\textbf{Student.} Two electrons sit in two degenerate p orbitals, $x$ and $y$. Restricted Hartree--Fock puts both into one spatial orbital. Why should that orbital be complex when the Hamiltonian is real?

\textbf{Lecturer.} Let the energy decide. Take the $^1D$ term of a model silicon atom: two 3p electrons outside closed, spherical, frozen shells, one common radial function, and no spin--orbit coupling. The orbital $p_z$ stays empty and outside the variational space. Energies are counted from twice the mean one-electron energy of $x$ and $y$, which includes the closed shells. With real orbitals and
\begin{equation}
(ab|cd)=\frac{e^2}{4\pi\varepsilon_0}\iint \frac{a(1)b(1)\,c(2)d(2)}{r_{12}}\,d^3r_1\,d^3r_2 ,
\end{equation}
write $J=(xx|yy)$ and $X=(xy|xy)$. The integral $X$ is positive, because it is twice the electrostatic self-energy of the charge distribution $xy$.

\textbf{Student.} Then there is a third integral, $J_{xx}=(xx|xx)$.

\textbf{Lecturer.} Symmetry fixes it. Rotate the pair to $(x\pm y)/\sqrt2$. The Coulomb integral between the rotated orbitals is $\tfrac12(J_{xx}+J)-X$, and it must equal $J$. Hence
\begin{equation}
J_{xx}=J_{yy}=J+2X .
\end{equation}
Now let a perturbation split the pair, with $x$ at $-\Delta/2$, $y$ at $+\Delta/2$ and $\Delta\ge0$. Three energies remain: $J$, $X$ and $\Delta$.

\textbf{Student.} So dimensional analysis leaves two ratios.

\textbf{Lecturer.} One of them drops out of the orbital problem. Every two-electron state contains the same $J$, so $J$ is a rigid shift:
\begin{equation}
E=J+X\,g(\delta),\qquad \delta=\Delta/X .
\end{equation}
Making $J$ small or large changes no orbital and no crossover. All the structure is in $g$.

\textbf{Student.} Show me that $J$ really is a rigid shift.

\textbf{Lecturer.} Give the first factor spin $\alpha$ and the second spin $\beta$. In the product basis $xx,xy,yx,yy$ the Hamiltonian is
\begin{equation}
H=J\,\mathbf 1+\begin{pmatrix}2X-\Delta&0&0&X\\0&0&X&0\\0&X&0&0\\X&0&0&2X+\Delta\end{pmatrix}.
\label{H}
\end{equation}
The middle block gives the triplet at $J-X$ and the open-shell singlet at $J+X$. The outer block gives the lower singlet
\begin{equation}
E_S=J+2X-\sqrt{\Delta^2+X^2}.
\label{ES}
\end{equation}
These are the energies against which each determinant can be judged within the pair.

\textbf{Student.} And the determinants?

\textbf{Lecturer.} Write an orbital as $u=\cos\frac\theta2\,x+e^{i\varphi}\sin\frac\theta2\,y$ and attach to it the unit vector
\begin{equation}
\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).
\end{equation}
Its density is $\tfrac12(x^2+y^2)+\tfrac12n_z(x^2-y^2)+n_x\,xy$. The component $n_y$ is missing from the density. It is the orbital angular momentum, $\langle l_z\rangle=\hbar n_y$, since $l_zx=i\hbar y$ and $l_zy=-i\hbar x$. For an $\alpha$ electron with vector $\mathbf a$ and a $\beta$ electron with vector $\mathbf b$, the expectation value of \eqref{H} is
\begin{equation}
E=J+X+X(a_xb_x+a_zb_z)-\tfrac12\Delta(a_z+b_z).
\label{Eab}
\end{equation}

\textbf{Student.} Restricted means $\mathbf a=\mathbf b=\mathbf n$. What happens without splitting?

\textbf{Lecturer.} Then $n_x^2+n_z^2=1-n_y^2$ gives
\begin{equation}
E_R=J+2X-Xn_y^2\qquad(\Delta=0).
\end{equation}
Real orbitals have $n_y=0$ and energy $J+2X$, the maximum of this function. The minima are $n_y=\pm1$, the orbitals $p_\pm=(x\pm iy)/\sqrt2$, with energy $J+X$. Going complex lowers the restricted energy by $X$.

\textbf{Student.} A lower number could still belong to a poor state. Why call it $^1D$?

\textbf{Lecturer.} Count angular momentum. Double occupation of $p_+$ has $M_L=2$. Within $p^2$ no other arrangement reaches that value, and the Pauli principle makes this one a singlet. It is therefore the $M_L=2$ component of $^1D$, and $J+X$ is an eigenvalue of the full p shell, even with $p_z$ restored. For a $\pi$ pair the same count gives $^1\Delta$.

\textbf{Student.} Does the other closed-shell combination, $xx+yy$, also give an atomic term?

\textbf{Lecturer.} No. In the pair it lies at $J+3X$, but in the full shell it couples to $zz$. The matrix over $xx,yy,zz$ has $J+2X$ on the diagonal and $X$ elsewhere, so its eigenvalues are $J+X$ twice and $J+4X$ once. The last is $^1S$.

\textbf{Student.} Now turn on $\Delta$. I expect the real orbital $x$ to win at once, because it is the lower one.

\textbf{Lecturer.} Test that against \eqref{Eab}. With equal vectors,
\begin{equation}
E_R=J+X+X(n_x^2+n_z^2)-\Delta n_z .
\end{equation}
The best choice has $n_x=0$. Setting the derivative with respect to $n_z$ to zero gives $n_z=\Delta/2X$, which is allowed up to $\Delta=2X$. Thus
\begin{equation}
E_R=\begin{cases}J+X-\tfrac{\Delta^2}{4X},&\Delta\le2X,\\ J+2X-\Delta,&\Delta\ge2X.\end{cases}
\label{ER}
\end{equation}
The orbital stays complex over a finite interval, with
\begin{equation}
\langle L_z\rangle=\pm2\hbar\sqrt{1-(\Delta/2X)^2}.
\end{equation}

\textbf{Student.} What does the end of that interval look like? A jump?

\textbf{Lecturer.} Put $\epsilon=1-\Delta/2X$ with $\epsilon\ge0$. The energy gained over the real solution is $X\epsilon^2$, and $|\langle L_z\rangle|=2\hbar\sqrt{2\epsilon-\epsilon^2}$, which starts as $2\hbar\sqrt{2\epsilon}$. The energy and its first derivative are continuous at $\Delta=2X$. The second derivative changes from $-1/2X$ to zero.

\textbf{Student.} Compare the small-splitting correction with the full singlet. I suspect the determinant misses something.

\textbf{Lecturer.} It misses half. Expanding \eqref{ES} for $\Delta\ll X$ gives
\begin{equation}
E_S=J+X-\frac{\Delta^2}{2X}+\frac{\Delta^4}{8X^3}-\dots ,
\end{equation}
whereas \eqref{ER} has $-\Delta^2/4X$. To see why, expand the doubly occupied orbital with $t=n_z$:
\begin{equation}
uu=\tfrac12\left[(xx-yy)+t(xx+yy)\right]\pm\tfrac i2\sqrt{1-t^2}\,(xy+yx).
\end{equation}
At $t=0$ half the weight is in $xx-yy$, which the splitting couples to $xx+yy$, higher by $2X$. The other half is in the open-shell singlet, which the splitting leaves at $J+X$. Half the weight responds, and half the lowering results.

\textbf{Student.} So does the error keep growing with $\Delta$?

\textbf{Lecturer.} It turns over. In the complex interval,
\begin{equation}
\frac{E_R-E_S}{X}=\sqrt{1+\delta^2}-1-\frac{\delta^2}{4}.
\end{equation}
The derivative vanishes for $\sqrt{1+\delta^2}=2$, that is at $\delta=\sqrt3$, where the difference is $X/4$. Beyond $\delta=2$ the difference is $\sqrt{\Delta^2+X^2}-\Delta$, which decreases and tends to
\begin{equation}
E_R-E_S\to\frac{X^2}{2\Delta}\qquad(\Delta\gg X).
\end{equation}
So the lowest restricted solution stays within $X/4$ of the lower singlet for every splitting. The real solution $x^2$ is off by $X$ at $\Delta=0$.

\textbf{Student.} Why not break spin symmetry instead? The determinant $x\alpha\,y\beta$ has energy $J$, below your complex solution.

\textbf{Lecturer.} Its energy is lower, but it isn't a singlet. It is an equal mixture of the open-shell singlet at $J+X$ and the triplet at $J-X$, so its energy is their midpoint $J$. With splitting, let $\mathbf A$ and $\mathbf B$ be the projections of $\mathbf a$ and $\mathbf b$ on the $xz$ plane, and $\sigma=|\mathbf A+\mathbf B|$. Since neither projection is longer than 1, \eqref{Eab} obeys
\begin{equation}
E\ge J+\tfrac12X\sigma^2-\tfrac12\Delta\sigma,\qquad 0\le\sigma\le2 .
\end{equation}
Equality holds for the real orbitals $\cos\frac\theta2\,x\pm\sin\frac\theta2\,y$, for which $\sigma=2\cos\theta$. The minimum lies at $\cos\theta=\Delta/4X$ as long as this is at most 1:
\begin{equation}
E_U=\begin{cases}J-\tfrac{\Delta^2}{8X},&\Delta\le4X,\\ J+2X-\Delta,&\Delta\ge4X.\end{cases}
\label{EU}
\end{equation}

\textbf{Student.} So for $2X<\Delta<4X$ the restricted orbital is real, and yet the determinant still breaks spin?

\textbf{Lecturer.} Yes. The gain over the real restricted solution is $2X(1-\Delta/4X)^2$, positive up to $4X$. The overlap of the two orbitals is $\cos\theta$, so
\begin{equation}
\langle S^2\rangle/\hbar^2=1-\left(\frac{\Delta}{4X}\right)^2\qquad(\Delta\le4X).
\end{equation}
It falls from 1 to 0 over the interval.

\textbf{Student.} An unrestricted energy below the singlet looks like a violation of the variational principle.

\textbf{Lecturer.} The bound is the lowest eigenvalue of \eqref{H}, and for small $\Delta$ that is the triplet. Setting $E_S=J-X$ gives $\sqrt{\Delta^2+X^2}=3X$, so singlet and triplet cross at
\begin{equation}
\Delta_{ST}=2\sqrt2\,X .
\end{equation}
Insert this in \eqref{EU}: $E_U=J-X$ as well. All three energies meet. There the broken-spin determinant has the lowest eigenvalue as its energy, so it is itself an eigenstate of \eqref{H}, a mixture of degenerate singlet and triplet. Below the crossing it lies between triplet and singlet. Above it, up to any splitting, it lies above the singlet.

\textbf{Student.} Where would restricted theory put the singlet--triplet crossing?

\textbf{Lecturer.} On the real branch, $J+2X-\Delta=J-X$ gives $\Delta=3X$. The complex branch does not fall below $J$, its value at $\Delta=2X$, so it never meets the triplet. The shift from $2\sqrt2\,X$ to $3X$ comes from the missing $xx$--$yy$ coupling.

The restricted and broken-spin determinants are compared here with the lower singlet and the triplet, as energies relative to $J$ in units of $X$ against $\Delta/X$. The lowest restricted curve joins the real one smoothly at $\Delta=2X$, and the broken-spin curve joins them at $4X$. Before that, the broken-spin curve passes through the singlet--triplet crossing, while the restricted curve meets the triplet only at $3X$.

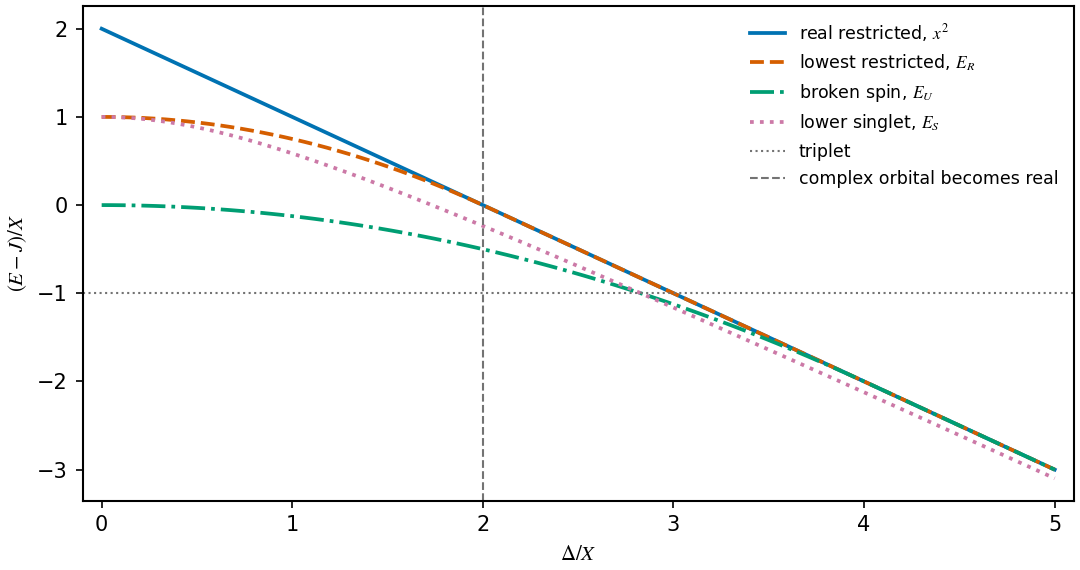

\textbf{Student.} Everything is in units of $X$. What sets $X$?

\textbf{Lecturer.} The size of the orbital. Take the normalised radial function $R\propto r^2e^{-\zeta r}$. The product of the angular parts of $x$ and $y$ is a pure quadrupole, so $X$ contains the Slater integral $F^2$ alone; $J$ also contains the monopole $F^0$. The angular integrals give
\begin{equation}
X=\tfrac{3}{25}F^2,\qquad J=F^0-\tfrac{2}{25}F^2 .
\end{equation}
With the scaled radius $q=2\zeta r$ and the lower incomplete gamma function $\gamma$,
\begin{equation}
F^k=f_k\,\zeta a_0E_h,\qquad f_k=\frac{4}{(6!)^2}\int_0^\infty q^{5-k}e^{-q}\,\gamma(k+7,q)\,dq .
\end{equation}
Both integrals are linear in $\zeta$. Hence $X=\kappa\,\zeta a_0E_h$ with $\kappa=\tfrac{3}{25}f_2=$ 0.0164, and the ratio $X/J=$ 0.0661 does not depend on $\zeta$.

\textbf{Student.} Then a compact orbital favours the complex solution?

\textbf{Lecturer.} At fixed $\Delta$, yes. The crossover exponent is $\zeta_c=\Delta/(2\kappa a_0E_h)$. For $\zeta\gg\zeta_c$ the correction to $J+X$ is $-\Delta^2/(4\kappa\zeta a_0E_h)$. For $\zeta<\zeta_c$ the orbital is real.

\textbf{Student.} But a real perturbation would also feel the orbital's size.

\textbf{Lecturer.} Then choose one: $W=\tfrac12G(y^2-x^2)$, where $x$ and $y$ are now coordinates and $G$ is an energy per area. This radial function has $\zeta^2\langle r^2\rangle=$ 14, whatever the exponent. The first-order splitting and its consequences are
\begin{equation}
\Delta=\frac{2}{5}\,G\langle r^2\rangle,\qquad \delta=\frac{2\,G\langle r^2\rangle}{5X},\qquad G_c=\frac{5X}{\langle r^2\rangle} .
\end{equation}
The last value marks $\Delta=2X$. It grows as $\zeta^3$, and for weak fields the restricted lowering $\Delta^2/4X$ scales as $G^2\zeta^{-5}$.

\textbf{Student.} Now numbers for the silicon model.

\textbf{Lecturer.} I use an assumed exponent $\zeta a_0=$ 1.4, so the results belong to the model. It gives $J=$ 9.42 eV and $X=$ 0.623 eV. Without splitting, the energies are:

\begin{center}
\begin{tabular}{lll}
State & Energy & Value (eV)\\ \hline
Triplet & $J-X$ & 8.796\\
Broken spin, $x\alpha\,y\beta$ & $J$ & 9.419\\
Complex restricted, $^1D$ & $J+X$ & 10.042\\
Real restricted & $J+2X$ & 10.665
\end{tabular}
\end{center}

The crossovers follow from $X$:

\begin{center}
\begin{tabular}{lll}
Event & $\Delta$ & Value (eV)\\ \hline
Largest restricted error & $\sqrt3\,X$ & 1.08\\
Complex orbital becomes real & $2X$ & 1.25\\
Singlet, triplet and broken spin meet & $2\sqrt2\,X$ & 1.76\\
Restricted energy meets triplet & $3X$ & 1.87\\
Broken-spin solution closes & $4X$ & 2.49
\end{tabular}
\end{center}

The field strength for the second line is $G_c=$ 156 eV/nm$^2$.

\textbf{Student.} Give me one splitting from each regime, so I can check the formulas.

\textbf{Lecturer.} Here they are, in eV and relative to $J$. The triplet stays at -0.6229 eV throughout.

\begin{center}
\begin{tabular}{llll}
$\Delta$ & $E_R-J$ & $E_U-J$ & $E_S-J$\\ \hline
0.1 & 0.6189 & -0.0020 & 0.6150\\
2 & -0.7541 & -0.8027 & -0.8489\\
5 & -3.7541 & -3.7541 & -3.7928
\end{tabular}
\end{center}

In the first row the restricted solution is complex, with $|\langle L_z\rangle|/\hbar=$ 1.994. Its error is 3.96 meV, against 4.01 meV from the leading term $\Delta^2/4X$. For this splitting the orbital would become real at $\zeta_ca_0=$ 0.112.

\textbf{Student.} And in the second row the restricted orbital is real, while the unrestricted one still breaks spin.

\textbf{Lecturer.} With $\langle S^2\rangle/\hbar^2=$ 0.356. Its energy is above the singlet, because the splitting has passed $2\sqrt2\,X$. In the third row both determinants are $x^2$. Their common error is 38.7 meV, and the large-splitting term $X^2/2\Delta$ gives 38.8 meV.

\textbf{Student.} So the complex orbital answers one particular question: which single closed-shell determinant has the lowest energy when $\Delta<2X$.

\textbf{Lecturer.} And at $\Delta=0$ that determinant is also an eigenstate, the $^1D$ component with $M_L=\pm2$. For $0<\Delta<2X$ it remains the restricted minimum but mixes singlets of different energy. Above $2X$ the splitting outweighs the repulsion saved by spreading the density over both orbitals, and the real orbital $x$ takes over.